LSDA exchange: potential, kernel and third derivative from spin scaling

1. Conventions and premises

Hartree atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1. Lengths are in bohr, energies in hartree. The spin labels s, t, u take the values a (up) and b (down). The total density is n = n_a + n_b, the spin density is m = n_a − n_b, and the polarisation is p = m/n. The letter e denotes an energy per unit volume. LSDA stands for local spin-density approximation.

P1. The electrons are non-relativistic and the spins collinear. The Kohn–Sham determinant consists of orthonormal orbitals φ_is of definite spin, N_s of them in channel s. The density matrix and the density of a channel are

γ_s(r,r′) = Σ_i φ_is(r) φ_is*(r′),   n_s(r) = γ_s(r,r).

P2. The occupied orbitals of channel s are the N_s lowest eigenfunctions of −∇²/2 + V_s(r), with a local potential V_s and a gap above the highest occupied level.

P3. The exchange energy Ex is the expectation value of the Coulomb repulsion in this determinant, minus the Hartree energy of n.

P4. Local approximation: in an unpolarised system each volume element contributes the exchange energy per volume of a uniform electron gas of density n(r).

P5. For differentiation, n_a and n_b are independent variables. Each is positive apart from a set of zero volume, and ∫ n_s^(4/3) d³r is finite. Variations have the form Δn_s = h_s n_s, with |h_s(r)| ≤ M for some constant M. They need not conserve the electron number.

2. Spin scaling

The Coulomb expectation value of a determinant is a sum over orbital pairs of a direct and an exchange integral. The direct integrals add up to the Hartree energy. Each exchange integral contains the squared overlap of the two spin functions, which is 1 for equal spins and 0 for opposite spins. By P1 and P3,

Ex = −(1/2) Σ_s ∫∫ |γ_s(r,r′)|² / |r − r′| d³r d³r′.   (1)

Apply the Hohenberg–Kohn theorem to the non-interacting fermions of one channel. By P2 their ground state is non-degenerate, so n_s fixes that state and with it γ_s. Neither the kinetic operator nor the Coulomb interaction depends on spin. Both terms of (1) are therefore values of one functional X:

Ex[n_a, n_b] = X[n_a] + X[n_b].   (2)

Let Ex⁰[n] be the exchange functional of unpolarised systems. Setting n_a = n_b = n/2 in (2) gives

Ex⁰[n] = Ex[n/2, n/2] = 2X[n/2].

Now choose n = 2n_s. This is the density of the closed-shell determinant in which each orbital of channel s is doubly occupied; that determinant satisfies P2 with the potential V_s in both channels. Hence X[n_s] = Ex⁰[2n_s]/2, and (2) becomes the spin-scaling relation

Ex[n_a, n_b] = (Ex⁰[2n_a] + Ex⁰[2n_b])/2.   (3)

P4 has not been used so far. By (3), a choice of Ex⁰ determines the exchange energy at any polarisation.

3. The unpolarised uniform gas

Fill closed shells of plane waves in a periodic box and let the volume go to infinity at fixed density. Each channel then fills a sphere of radius k_F, with d³k/(2π)³ states per unit volume:

n = 2 · (4π/3) k_F³/(2π)³ = k_F³/(3π²),   k_F = (3π²n)^(1/3).   (4)

The density matrix depends on the distance ℓ = |r − r′|. The angular average of exp(ik·(r − r′)) is sin(kℓ)/(kℓ), so

γ_s(ℓ) = [1/(2π²ℓ)] ∫₀^k_F k sin(kℓ) dk = [k_F³/(2π²)] j₁(y)/y,   y = k_F ℓ.   (5)

The last step is an integration by parts. The spherical Bessel functions needed are

j₀(y) = (sin y)/y,   j₁(y) = (sin y − y cos y)/y².

Insert (5) in (1). One space integral gives the volume, which is divided out. The two equal channels cancel the factor 1/2. The energy per volume is

e⁰ = −∫₀^∞ 4πℓ γ_s(ℓ)² dℓ = −(k_F⁴/π³) J,   J = ∫₀^∞ [j₁(y)²/y] dy.

To find J, use j₀′ = −j₁ and j₁′ = j₀ − 2j₁/y. The cross terms cancel in

d(j₀² + j₁²)/dy = −2j₀j₁ + 2j₁(j₀ − 2j₁/y) = −4j₁²/y.

The sum j₀² + j₁² equals 1 at y = 0 and tends to 0 as y → ∞. Thus J = 1/4, and with (4)

e⁰(n) = −k_F⁴/(4π³) = −(3/4)(3/π)^(1/3) n^(4/3).   (6)

4. The LSDA exchange energy

By P4, Ex⁰[n] = ∫ e⁰(n(r)) d³r. Insert this in (3). Each channel contributes e⁰(2n_s)/2, which carries the factor 2^(4/3)/2 = 2^(1/3). Absorb that factor in the constant

κ = 2^(1/3) (3/π)^(1/3) = (6/π)^(1/3) = 1.2407.

Then

Ex[n_a, n_b] = ∫ e(n_a(r), n_b(r)) d³r,
e(n_a, n_b) = −(3/4) κ (n_a^(4/3) + n_b^(4/3)).   (7)

From here on Ex means the functional (7). It is an explicit integral over the densities, so it is defined for any pair that satisfies P5, with integer or fractional electron numbers.

With n_a = n(1 + p)/2 and n_b = n(1 − p)/2, the same energy density reads

e = e⁰(n) [(1 + p)^(4/3) + (1 − p)^(4/3)]/2.   (8)

It reduces to (6) at p = 0 and to 2^(1/3) e⁰(n) at p = ±1.

5. Functional derivatives of a local functional

Replace n_s by n_s + λΔn_s and expand in λ:

Ex(λ) = Ex(0) + λD₁ + λ²D₂/2 + λ³D₃/6 + …   (9)

The potential v, the kernel F and the third derivative G are defined by

D₁ = Σ_s ∫ v_s(r) Δn_s(r) d³r,
D₂ = Σ_st ∫∫ F_st(r,r′) Δn_s(r) Δn_t(r′) d³r d³r′,
D₃ = Σ_stu ∫∫∫ G_stu(r,r′,r″) Δn_s(r) Δn_t(r′) Δn_u(r″) d³r d³r′ d³r″.

F and G are taken symmetric under permutation of their (spin, position) pairs. The factorials stand in (9) and are not absorbed in F or G.

For (7), the λ-derivatives may be taken under the integral sign. Proof: by P5 the integrand of channel s is a constant times n_s^(4/3) (1 + λh_s)^(4/3). For |λ|M ≤ 1/2 the bracket lies between 1/2 and 3/2. Each λ-derivative is then bounded by a constant times the integrable function n_s^(4/3), and the dominated convergence theorem applies.

The chain rule at λ = 0 gives

D₁ = Σ_s ∫ (∂e/∂n_s) Δn_s d³r,
D₂ = Σ_st ∫ f_st Δn_s Δn_t d³r,
D₃ = Σ_stu ∫ g_stu Δn_s Δn_t Δn_u d³r,   (10)

where f_st = ∂²e/∂n_s∂n_t and g_stu = ∂³e/∂n_s∂n_t∂n_u are evaluated at the local densities. The variations are arbitrary within P5, so comparison with the definitions yields

v_s(r) = ∂e/∂n_s,
F_st(r,r′) = f_st(r) δ(r − r′),
G_stu(r,r′,r″) = g_stu(r) δ(r − r′) δ(r − r″).   (11)

Here δ is the three-dimensional Dirac function. The problem is reduced to partial differentiation of e. The coefficients f and g are also called kernel and third derivative below.

6. Potential, kernel and third derivative

Differentiate (7) three times with respect to n_s. The successive powers bring down the factors 4/3, 1/3 and −2/3:

v_s = −(6/π)^(1/3) n_s^(1/3),   (12)
f_ss = −(1/3)(6/π)^(1/3) n_s^(−2/3),   (13)
g_sss = (2/9)(6/π)^(1/3) n_s^(−5/3).   (14)

The potential v_a does not contain n_b, and v_b does not contain n_a. Every mixed-spin derivative therefore vanishes:

f_ab = f_ba = 0,   g_aab = g_abb = 0, and likewise for permuted indices.   (15)

This is a consequence of the additivity (2), which the local approximation preserves.

Define the local Fermi wave number of a channel, k_s = (6π²n_s)^(1/3). Then κ n_s^(1/3) = k_s/π and 1/n_s = 6π²/k_s³, so that

v_s = −k_s/π,   f_ss = −2π/k_s²,   g_sss = 8π³/k_s⁵.   (16)

The powers of 2 can be traced directly to (3). By (4), dk_F/dn = π²/k_F². The first three derivatives of (6) with respect to n are then

v⁰ = −k_F/π,   f⁰ = −π/k_F²,   g⁰ = 2π³/k_F⁵.   (17)

Each differentiation of e⁰(2n_s)/2 with respect to n_s supplies a factor 2. Hence

v_s = v⁰(2n_s),   f_ss = 2f⁰(2n_s),   g_sss = 4g⁰(2n_s).   (18)

At density 2n_s the wave number k_F equals k_s, so (17) and (18) reproduce (16).

Three consequences follow.

(a) Since f_ss < 0 and f_ab = 0, (10) gives D₂ < 0 for every non-zero variation. The functional (7) is strictly concave.

(b) A change of density in one channel changes the potential of that channel by λf_ss Δn_s + λ²g_sss Δn_s²/2 + … and leaves the other potential unchanged.

(c) As n_s → 0, v_s tends to zero while f_ss and g_sss diverge. The integrals (10) remain finite under P5, because f_ss Δn_s² and g_sss Δn_s³ are bounded by constants times n_s^(4/3). For an empty channel, f_ss and g_sss do not exist.

7. A second route to the potential

The potential of a uniform channel can be found without the integral J. The Fourier transform of 1/ℓ is 4π/q², so for plane waves the term of channel s in (1), per unit volume, is

e_s = −(1/2) ∫∫ [4π/|k − q|²] d³k d³q/(2π)⁶,

with both wave vectors inside the sphere of radius k_s. A density increment dn_s is added on the surface of this sphere. The integrand is symmetric in k and q, so the two boundary terms are equal and cancel the factor 1/2:

de_s/dn_s = −∫ [4π/|k − q|²] d³q/(2π)³,   |k| = k_s.

The integral of 1/|k − q|² over the directions of q is [2π/(k_s q)] ln[(k_s + q)/(k_s − q)]. With z = q/k_s,

de_s/dn_s = −(k_s/π) ∫₀¹ z ln[(1 + z)/(1 − z)] dz.

Expand the logarithm as 2Σ_j z^(2j+1)/(2j + 1), with j = 0, 1, 2, … All terms are positive and may be integrated separately. The result is the telescoping sum

Σ_j [1/(2j + 1) − 1/(2j + 3)] = 1.

Thus de_s/dn_s = −k_s/π, in agreement with (16). The LSDA exchange potential is the Fock exchange energy of one electron at the Fermi surface of a uniform channel of density n_s(r).

8. Charge and spin kernels

Change variables to n and m, with n_a = (n + m)/2 and n_b = (n − m)/2. Then

∂/∂n = (∂/∂n_a + ∂/∂n_b)/2 at fixed m,
∂/∂m = (∂/∂n_a − ∂/∂n_b)/2 at fixed n.

Applying these operators twice to e defines the charge kernel f_nn, the spin kernel f_mm and the cross kernel f_nm:

f_nn = (f_aa + 2f_ab + f_bb)/4,
f_mm = (f_aa − 2f_ab + f_bb)/4,
f_nm = (f_aa − f_bb)/4.   (19)

The difference f_nn − f_mm equals f_ab, which is zero by (15). The charge and spin kernels therefore coincide at every polarisation with |p| < 1. Insert k_a = k_F(1 + p)^(1/3) and k_b = k_F(1 − p)^(1/3) in (16), with k_F belonging to the total density:

f_nn = f_mm = −[π/(2k_F²)] [(1 + p)^(−2/3) + (1 − p)^(−2/3)],
f_nm = −[π/(2k_F²)] [(1 + p)^(−2/3) − (1 − p)^(−2/3)].   (20)

At p = 0 the two channels have f_aa = f_bb = −2π/k_F². Then f_nm = 0, and

f_nn = (f_aa + f_ab)/2 = −π/k_F²,
f_mm = (f_aa − f_ab)/2 = −π/k_F².   (21)

The charge kernel agrees with f⁰ in (17). The factor 1/2 in (21) arises because a change of n or of m is shared between two channels. For p ≠ 0 the cross kernel is non-zero, so charge and spin variations are coupled although f_ab = 0.

Applying the operators three times and using (15) gives

g_nnn = g_nmm = (g_aaa + g_bbb)/8,
g_nnm = g_mmm = (g_aaa − g_bbb)/8.   (22)

At p = 0 the first pair equals 2π³/k_F⁵, which is g⁰, and the second pair vanishes.

9. Illustration: valence region of the quartet N atom

Model. Take the valence configuration 2s²2p³ with spin projection 3/2. Channel a holds 2s and the three 2p orbitals; channel b holds 2s. The 1s core is left out. All valence orbitals are assumed to share the normalised radial function

R(r) = (4η⁵/3)^(1/2) r exp(−ηr),

with an assumed exponent η = 2 bohr⁻¹. All numbers below belong to this model.

The squared angular factor is 1/(4π) for 2s and 3x_i²/(4πr²) for the 2p orbital along the Cartesian axis x_i. The three 2p factors add up to 3/(4π). Both densities are therefore spherical:

n_a = 4ρ,   n_b = ρ,   ρ(r) = R²/(4π) = η⁵r² exp(−2ηr)/(3π).   (23)

The function ρ integrates to 1, and p = 3/5 at every r > 0.

Local values. The radial distribution 4πr²ρ is proportional to r⁴ exp(−2ηr) and peaks at r₀ = 2/η = 1 bohr. At this radius (12) to (14) give:

Channel a
n_a = 0.249 bohr⁻³
v_a = −0.780 hartree
f_aa = −1.05 hartree bohr³
g_aaa = 2.80 hartree bohr⁶

Channel b
n_b = 0.0622 bohr⁻³
v_b = −0.492 hartree
f_bb = −2.63 hartree bohr³
g_bbb = 28.2 hartree bohr⁶

The majority channel has the deeper potential, by 7.86 eV. The minority channel has the larger kernel magnitude and the larger third derivative. The ratios do not depend on r: v_a/v_b = 4^(1/3), f_bb/f_aa = 4^(2/3) and g_bbb/g_aaa = 4^(5/3).

The total density at r₀ has k_F = 2.10 bohr⁻¹. Equation (20) gives f_nn = f_mm = −0.920 hartree bohr³ and f_nm = 0.397 hartree bohr³. An unpolarised gas of the same total density has f_nn = −0.715 hartree bohr³ by (21). Polarisation thus multiplies the charge kernel by 1.29.

Integrated values. Move λ electrons from the 2p orbitals of channel a to those of channel b, equally for the three orbitals and at fixed R. Then Δn_a = −ρ and Δn_b = ρ, which satisfies P5 with M = 1. Equation (7) becomes

Ex(λ) = −(3/4) κK [(4 − λ)^(4/3) + (1 + λ)^(4/3)].   (24)

The constant K = ∫ ρ^(4/3) d³r is a gamma-function integral over r^(14/3) exp(−8ηr/3):

K = 4π [η⁵/(3π)]^(4/3) Γ(17/3) (8η/3)^(−17/3) = 0.3342 bohr⁻¹.

The valence exchange energy of the model is Ex(0) = −2.286 hartree. Inserting (12) to (15) in (10) gives

D₁ = ∫ (v_b − v_a) ρ d³r = κK (4^(1/3) − 1) = 0.2436 hartree,
D₂ = ∫ (f_aa + f_bb) ρ² d³r = −(1/3) κK (1 + 4^(−2/3)) = −0.1931 hartree,
D₃ = ∫ (g_bbb − g_aaa) ρ³ d³r = (2/9) κK (1 − 4^(−5/3)) = 0.08301 hartree.

Since D₁ > 0, a small reduction of the spin polarisation raises the exchange energy. For λ = 0.5, the series (9) and the closed form (24) give these values of Ex(λ) − Ex(0):

potential term: 0.12179 hartree
with the kernel term added: 0.09766 hartree
with the third-derivative term added: 0.09939 hartree
closed form: 0.09906 hartree

The remainder after third order is controlled by the fourth derivative of (24),

d⁴Ex/dλ⁴ = −(10/27) κK [(4 − λ)^(−8/3) + (1 + λ)^(−8/3)].

This is negative on the whole interval from 0 to λ. Bound each term in the bracket by its largest value on that interval. By Lagrange's form of Taylor's theorem the remainder is negative, and its magnitude is at most

(10/27) κK [(4 − λ)^(−8/3) + 1] λ⁴/4! = 4.14 × 10⁻⁴ hartree.

The closed form minus the third-order sum is −3.28 × 10⁻⁴ hartree, which has this sign and lies within the bound.

The plot below shows Ex(λ) − Ex(0) from the closed form (24) and from the three partial sums of (9), at fixed η = 2 bohr⁻¹, up to λ = 3/2, where the two channels are equally occupied and the exchange energy is highest. The potential term alone lies above the closed form, as concavity requires; adding the kernel term brings the sum below it, and adding the third-derivative term brings it above again. The third-order sum follows the closed form closely at λ = 0.5 and departs from it visibly as λ approaches 3/2.

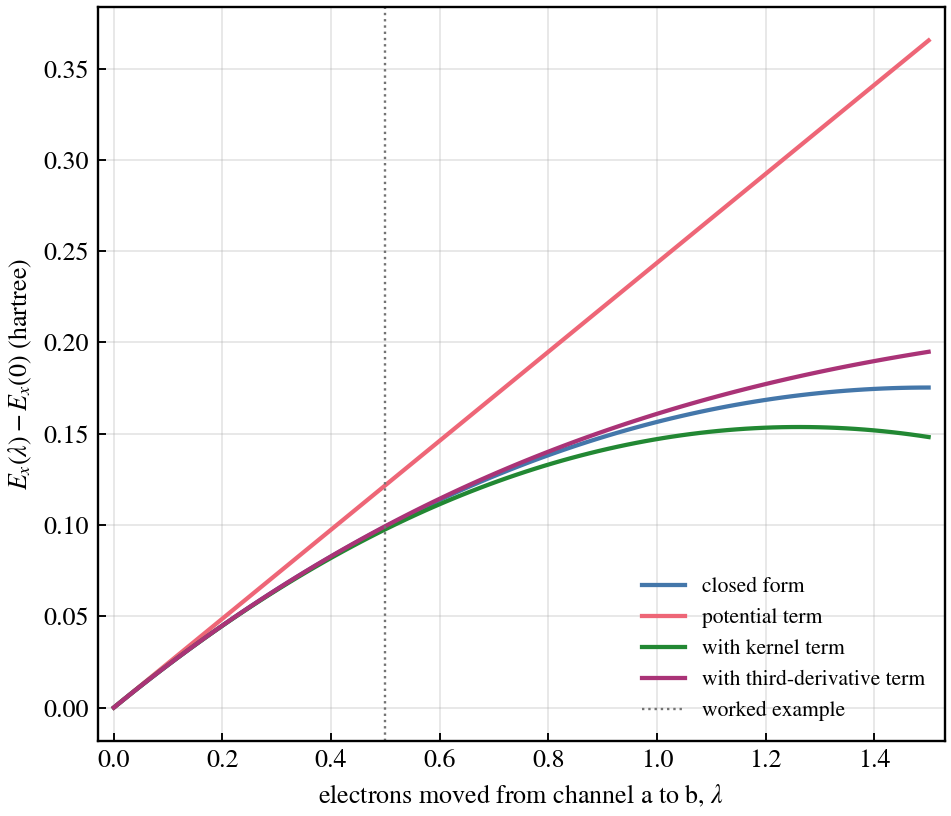

